# Solubility maximum at partial deprotection: a wrong attempt and its repair

My first attempt below is **wrong**. It combines interaction parameters that refer to different volumes, so it misplaces the maximum of solvent affinity and misses a range of soluble compositions.

## Model and conventions

I take a random copolymer of tert-butyl methacrylate units (E, ester) and methacrylic acid units (A, acid) in 2-heptanone (S) at 300 K. Deprotection turns E into A, and I take the cleaved fragment to have left. My premises are those of Flory–Huggins theory at equilibrium: volumes are additive, contacts are random, and contact parameters are independent of composition. All chains have the same composition and the same number $n$ of units.

Species $i$ and $j$ at volume fractions $\phi_i$ and $\phi_j$ contribute a contact free energy $B_{ij}\phi_i\phi_j$ per unit volume. Their interaction parameter, referred to a molar volume $V_r$, is

$$\chi_{ij}^{(r)}=\frac{V_rB_{ij}}{RT}. \tag{1}$$

All values in the following table are assumed, so the results belong to the model and not to a real resist.

| Quantity | Assumed value |
|---|---|
| $V_A$ | 70 cm³/mol |
| $V_E$ | 135 cm³/mol |
| $V_S$ | 140 cm³/mol |
| $n$ | 100 |
| $\chi_{AS}^{(S)}$, per solvent molecule | 2.0 |
| $\chi_{ES}^{(S)}$, per solvent molecule | 0.7 |
| $\chi_{AE}^{(A)}$, per acid unit | 1.5 |

Let $x$ be the acid **volume** fraction of the dry polymer. The fraction $f$ of units deprotected and the chain volume $N$, in units of $V_S$, follow from additivity:

$$f=\frac{xV_E}{xV_E+(1-x)V_A},\qquad \frac1N=\frac{V_S}{n}\left(\frac{x}{V_A}+\frac{1-x}{V_E}\right). \tag{2}$$

At polymer volume fraction $\phi$, the mixing free energy per volume $V_S$, in units of $RT$, is

$$g=\frac{\phi}{N}\ln\phi+(1-\phi)\ln(1-\phi)+\chi\,\phi(1-\phi). \tag{3}$$

Its curvature, $1/(N\phi)+1/(1-\phi)-2\chi$, is smallest at $\phi=1/(1+\sqrt N)$. Polymer and solvent therefore mix in all proportions when

$$\chi\le\chi_c=\tfrac12\left(1+N^{-1/2}\right)^2. \tag{4}$$

I call a composition soluble when (4) holds, and I measure solvent affinity by $-\chi$. Since $V_A<V_E$, deprotection shrinks the chain, and $\chi_c$ rises from 0.607 at $x=0$ to 0.651 at $x=1$.

## The attempt (wrong)

I insert the three tabulated parameters, as they stand, into the mixing rule for a random copolymer:

$$\chi_w(x)=x\chi_{AS}^{(S)}+(1-x)\chi_{ES}^{(S)}-x(1-x)\chi_{AE}^{(A)}. \tag{W}$$

With $\Delta=\chi_{AS}^{(S)}-\chi_{ES}^{(S)}$ = 1.3, the derivative vanishes at

$$x_w=\frac12\left(1-\frac{\Delta}{\chi_{AE}^{(A)}}\right).$$

This gives $x_w$ = 0.067, or $f$ = 0.121. The minimum there is $\chi_w$ = 0.693, which exceeds even the largest threshold, 0.651.

**Wrong answer:** the affinity peaks at a deprotected fraction of 0.121, and the polymer is soluble at no degree of deprotection.

## The symptom

At $x=0$ and $x=1$, (W) returns the two homopolymer parameters correctly. That check cannot test the A–E term, which vanishes at both ends, so I need a check at an interior composition.

I replace the solvent by a fictitious liquid of molar volume $V_S$ whose molecules are themselves made of A and E, with acid volume fraction $y$. A liquid of acid fraction $z$ has contact free energy density $B_{AE}z(1-z)$. Mixing polymer and fictitious solvent gives $z=\phi x+(1-\phi)y$, and subtracting the unmixed contributions leaves

$$B_{AE}\,(x-y)^2\,\phi(1-\phi). \tag{5}$$

I choose $y=1/2$. Setting $x=1$ and $x=0$ in (5) gives $B_{AS}=B_{ES}=B_{AE}/4$ for this solvent. At $x=1/2$ polymer and solvent have the same composition, mixing changes no contacts, and $\chi$ must be zero. Yet (W) gives

$$\chi_w(1/2)=\frac{(V_S-V_A)B_{AE}}{4RT},$$

which is 0.375. My formula charges a contact free energy for mixing two liquids with identical contacts.

A second check, back in the model solvent, locates the cause. By (1), I can quote the same $B_{AE}$ on any reference volume without changing the physics. Quoted per 50 cm³/mol, the A–E parameter is 1.07, which is below $\Delta$, and the interior minimum of (W) disappears. Quoted per 200 cm³/mol, it is 4.29, and the minimum moves to $x$ = 0.348. My predicted composition depends on a bookkeeping choice.

## The faulty line

The fault is in (W) itself. Converting it to an energy density with (1) gives

$$\frac{RT}{V_S}\chi_w=xB_{AS}+(1-x)B_{ES}-\frac{V_A}{V_S}\,x(1-x)B_{AE}.$$

The first two terms of (W) count energy per solvent volume, and the third counts it per acid-unit volume. I have thereby multiplied the A–E contact energy by a spurious factor $V_A/V_S$ = 0.50. All three parameters are dimensionless, so a check of units does not reveal it.

## The mended derivation

I work with energy densities and introduce a reference volume at the end. In solution the volume fractions of A, E and S are $x\phi$, $(1-x)\phi$ and $1-\phi$, so the contact free energy density is

$$u=\phi(1-\phi)\left[xB_{AS}+(1-x)B_{ES}\right]+\phi^2x(1-x)B_{AE}.$$

Before mixing, the same polymer already carried $\phi\,x(1-x)B_{AE}$ per unit total volume. Subtracting this and using $\phi^2-\phi=-\phi(1-\phi)$, I find

$$\Delta u=\phi(1-\phi)\left[xB_{AS}+(1-x)B_{ES}-x(1-x)B_{AE}\right].$$

For $B_{AE}>0$ the last term favours mixing, because solvent dilutes the unfavourable A–E contacts. Multiplying by $V_S/RT$ to match (3) gives

$$\chi(x)=x\chi_{AS}^{(S)}+(1-x)\chi_{ES}^{(S)}-x(1-x)\chi_{AE}^{(S)},\qquad \chi_{AE}^{(S)}=\frac{V_S}{V_A}\chi_{AE}^{(A)}. \tag{6}$$

Completing the square, I obtain $\chi=\chi^*+\chi_{AE}^{(S)}(x-x^*)^2$, with

$$x^*=\frac12\left(1-\frac{\Delta}{\chi_{AE}^{(S)}}\right)=\frac12\left(1-\frac{B_{AS}-B_{ES}}{B_{AE}}\right), \tag{7}$$

$$\chi^*=\chi_{ES}^{(S)}-\frac{\left(\chi_{AE}^{(S)}-\Delta\right)^2}{4\chi_{AE}^{(S)}}.$$

The affinity has a maximum inside $0<x<1$ when $\chi_{AE}^{(S)}>|\Delta|$. The model meets this condition, with $\chi_{AE}^{(S)}$ = 3.0.

Both symptoms are gone. The last form of (7) contains no reference volume. For the fictitious solvent, $B_{AS}=(1-y)^2B_{AE}$ and $B_{ES}=y^2B_{AE}$, so the bracket in $\Delta u$ reduces to $(x-y)^2B_{AE}$, in agreement with (5).

By (2), $1/N$ is linear in $x$, so $\chi_c$ is concave and $\chi-\chi_c$ is strictly convex. This difference is positive at both ends and negative at $x^*$, so it has two zeros. Solving numerically, I find the polymer soluble from $x$ = 0.059 to $x$ = 0.523.

The tone response of the model is therefore non-monotonic. Deprotection through $f$ = 0.108 makes the polymer soluble, which is positive tone. Further deprotection through $f$ = 0.679 reopens the miscibility gap, which is negative tone.

The soluble range appears in the plot as the dip of the mended $\chi$ below the threshold $\chi_c$, between $x$ = 0.059 and $x$ = 0.523, with the minimum at $x^*$ = 0.283. I draw both against the acid volume fraction for the tabulated parameters and $n$ = 100, together with the wrong $\chi_w$. The wrong curve meets the mended one at both ends but lies above it in between and never reaches the threshold.

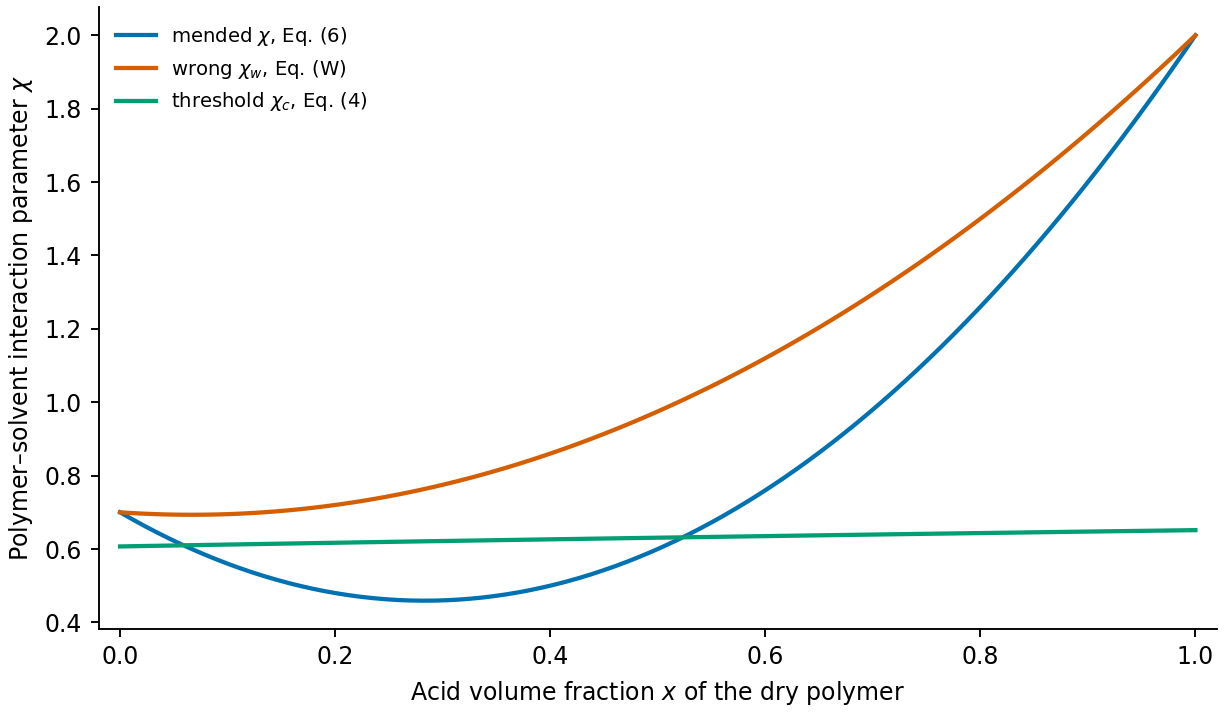

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| A–E parameter used | 1.5 | 3.0 |
| Acid volume fraction at the affinity peak | 0.067 | 0.283 |
| Deprotected fraction at the peak | 0.121 | 0.433 |
| Minimum of $\chi$ | 0.693 | 0.459 |
| Soluble range of $f$ | none | 0.108 to 0.679 |

Subtracting (6) from (W) gives

$$\chi_w-\chi=x(1-x)\left(1-\frac{V_A}{V_S}\right)\chi_{AE}^{(S)}.$$

This error is largest at $x=1/2$, where it equals the residual 0.375 of the fictitious-solvent check. At $x^*$ it is 0.305, which exceeds the solubility margin $\chi_c-\chi^*$ = 0.162 and so reverses the verdict at that composition.

The two peak positions obey

$$\frac12-x_w=\frac{V_S}{V_A}\left(\frac12-x^*\right).$$

The slip thus multiplies the peak's distance from the midpoint by $V_S/V_A$. Here it puts the peak too low by 0.217 in acid volume fraction and by 0.312 in deprotected fraction. For a solvent with $\chi_{AE}^{(A)}\le|\Delta|<\chi_{AE}^{(S)}$, it would remove the interior maximum altogether and predict a monotonic affinity.